Dear colleague,

My first estimate below for the throughput of your vertical furnace is wrong. I set it out so that you can see which line fails and how an atom count exposes it.

You want H = 10 nm of Al₂O₃ on B = 100 wafers of diameter d = 300 mm, by atomic layer deposition with the net reaction 2 Al(CH₃)₃ + 3 H₂O → Al₂O₃ + 6 CH₄. The process and pattern parameters that follow are assumed, and the results belong to this model.

The growth per cycle is GPC = 0.1 nm from the first cycle on, so a run takes n = H/GPC = 100 cycles. The film holds ρ = 3.5 × 10²² Al atoms per cm³, so a saturated cycle binds σ = ρ·GPC = 3.5 Al atoms per nm². Loading and unloading take t_L = 3600 s per run. Purges and valve switching take a = 20 s per cycle, whatever the load.

The aluminium precursor flows at F₁ = 2 × 10¹⁹ and water at F₂ = 3 × 10¹⁹ molecules per second. The doses are limited by supply: a fixed fraction η = 0.5 of each flow reacts on the wafers, and each dose lasts until they are saturated. Both faces are coated, and I ignore the rim. Each front face is covered by cylindrical holes of diameter w = 100 nm and depth L = 2000 nm, on a square grid of pitch p = 200 nm.

The wrong attempt

I take the area to be coated on one wafer to be that of its two faces:

A = A₀ = πd²/2 = 0.141 m².   (1, wrong)

A cycle consumes σAB precursor molecules and 3σAB/2 water molecules. The two doses therefore last σAB/(ηF₁) and 3σAB/(2ηF₂), and the cycle time is a + bB, with

b = (σA/η)[1/F₁ + 3/(2F₂)].   (2)

The throughput is the number of wafers divided by the run time:

Θ = B/[t_L + n(a + bB)].   (3)

With A = A₀, equation (2) gives b₀ = 0.0990 s per wafer. The run lasts 1.83 hours, and the throughput is Θ₀ = 54.6 wafers per hour. This answer is wrong.

The symptom

The schedule is the same for any hole depth, although deeper holes take more film. To see whether it can work, count the aluminium.

Let the film be conformal, with square corners. The top surface and the hole floors rise equally, so each hole keeps its depth L while its diameter shrinks to w − 2H; it stays open because 2H < w. Beyond the flat film, each hole takes the volume

πL[w² − (w − 2H)²]/4 = πLH(w − H).

There are A₀/(2p²) holes per wafer, so the film volume per wafer is fA₀H, where

f = 1 + πL(w − H)/(2p²) = 8.07.   (4)

The film needs ρfA₀H = 3.99 × 10²⁰ Al atoms per wafer. Over the whole run, the wrong schedule feeds in nσA₀/η = 9.90 × 10¹⁹ per wafer. The film would have to contain ηf = 4.03 times the aluminium that entered the furnace.

You can check this with a balance. With a mass of 101.96 amu per Al₂O₃ unit, the full film adds 33.8 mg to a wafer. Even if every precursor molecule reacted, the wrong schedule could add no more than 8.38 mg, averaged over the batch.

The faulty line

It is line (1). A self-limiting reaction consumes precursor in proportion to the true surface, and (1) omits the side walls of the holes. The dose time they need is therefore missing from b.

The mended derivation

Midway through cycle k, the hole diameter is w − (2k − 1)GPC. Each floor makes up for the area of its opening, so the area per wafer is

Aₖ = A₀{1 + πL[w − (2k − 1)GPC]/(2p²)}.

The mean of 2k − 1 over k = 1, …, n is n, and n·GPC = H, so the mean area is fA₀. Since (2) is linear in A, the cycle times add up to n(a + bB), with

b = f b₀ = 0.798 s per wafer.

Equation (3) holds with this b. Its slope,

dΘ/dB = (t_L + na)/[t_L + n(a + bB)]²,

is positive, so throughput rises with the load. As B → ∞ at fixed flows and η, it approaches the ceiling

Θ∞ = 1/(nb).

Setting Θ = Θ∞/2 gives 2nbB = t_L + na + nbB, so half the ceiling is reached at

B½ = (t_L + na)/(nb),

and (3) becomes Θ = Θ∞ B/(B + B½).

The size of the error

Run time: 3.77 hours, not 1.83.
Throughput: 26.5 wafers per hour, not 54.6.
Ceiling: 45.1 wafers per hour, not 364.
Half-ceiling load: 70.1 wafers, not 566.

The slip inflates both the ceiling and B½ by the factor f. At finite load, it inflates the throughput by

Θ₀/Θ = 1 + (f − 1)nb₀B/[t_L + n(a + b₀B)],

which is 2.06 for your batch. This is less than f because the time t_L + na is the same in both estimates.

The slip also puts your furnace on the wrong side of B½. It places you at 15% of the ceiling, whereas the mended model places you at 59%. Doubling the load raises the throughput by the fraction B½/(2B + B½), so a boat twice as large would gain you 26%, not the 74% that the wrong estimate promises.

The two throughput curves nearly coincide at small loads, where t_L + na dominates the run time, but they level off at ceilings a factor f = 8.07 apart. They show Θ and Θ₀ against the load on logarithmic axes, for H = 10 nm and with the flows, η and the other parameters held at the values above. At your load of 100 wafers, the mended curve is already bending toward its ceiling of 45.1 wafers per hour, while the wrong one is still climbing almost in proportion to B.

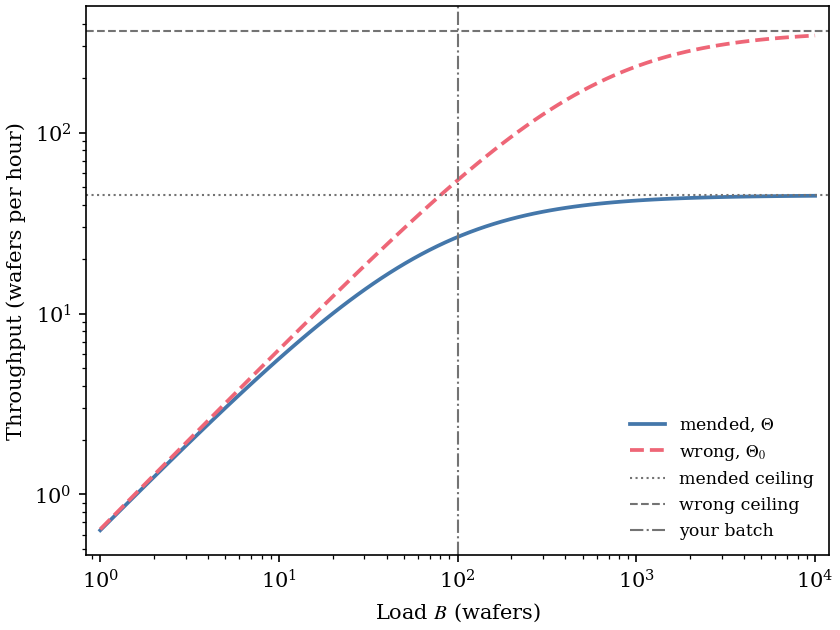

